An electron tunnelling straight through crystalline MgO has an amplitude that falls as $e^{-\kappa z}$, so a small $\kappa$ means a long reach. In this tight-binding model, three orbital routes compete: O $p_x$, O $p_z$ and Mg $s$. The coupling that mixes $p_z$ with $s$ in MgO is switched off here, so that each route can be judged alone.

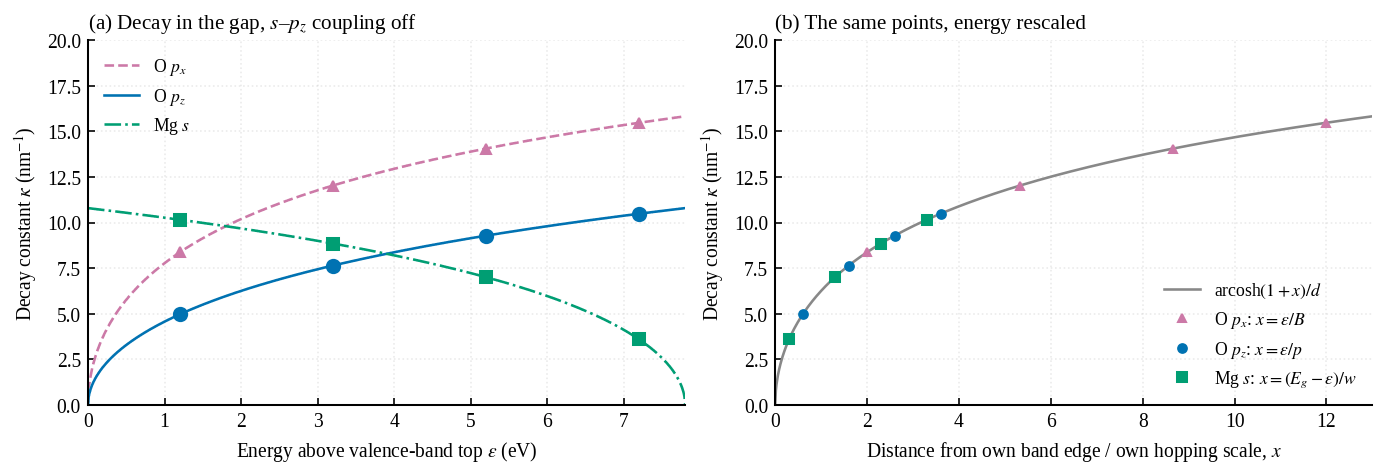

**1. Which route reaches farthest?**

Follow the lowest curve in (a). It is blue on the left and green on the right, so $p_z$ wins near the valence band and $s$ near the conduction band. Each does best close to the band it belongs to, where its $\kappa$ falls to zero.

**2. How much is the right choice worth in a 2 nm film?**

Compare the circle and the square at 5.2 eV. They differ by about $2.3\ \mathrm{nm^{-1}}$. Transmission scales as $e^{-2\kappa t}$, with $t$ the thickness, so $s$ wins by $e^{2\times2.3\times2}\approx10^4$.

**3. Where does $p_x$ beat $s$, and what does the crossing reveal?**

It wins to the left of the pink–green crossing, near 1.8 eV. Panel (b) shows that equal $\kappa$ means equal $x$, the distance from a route's own band edge divided by its hopping scale. At the crossing, $p_x$ is 1.8 eV from its edge and $s$ is $7.8-1.8=6.0$ eV from its own. The hopping scale of $s$ must therefore be $6.0/1.8\approx3.3$ times that of $p_x$.

**4. Double the $s$ hopping scale $w$ from 2 to 4 eV, keeping $p=2$ eV for $p_z$. Where does the lead now change hands, and at what $\kappa$?**

Set the two values of $x$ equal:

$$\frac{\varepsilon}{2}=\frac{7.8-\varepsilon}{4}\quad\Rightarrow\quad\varepsilon=2.6\ \text{eV},\quad x=1.3.$$

The grey curve in (b) doesn't change, and a green square already sits at this $x$: its height is the new $\kappa$. It lies below the old blue–green crossing in (a). Route $s$ now leads over two thirds of the gap, yet $p_z$ still wins near the valence band.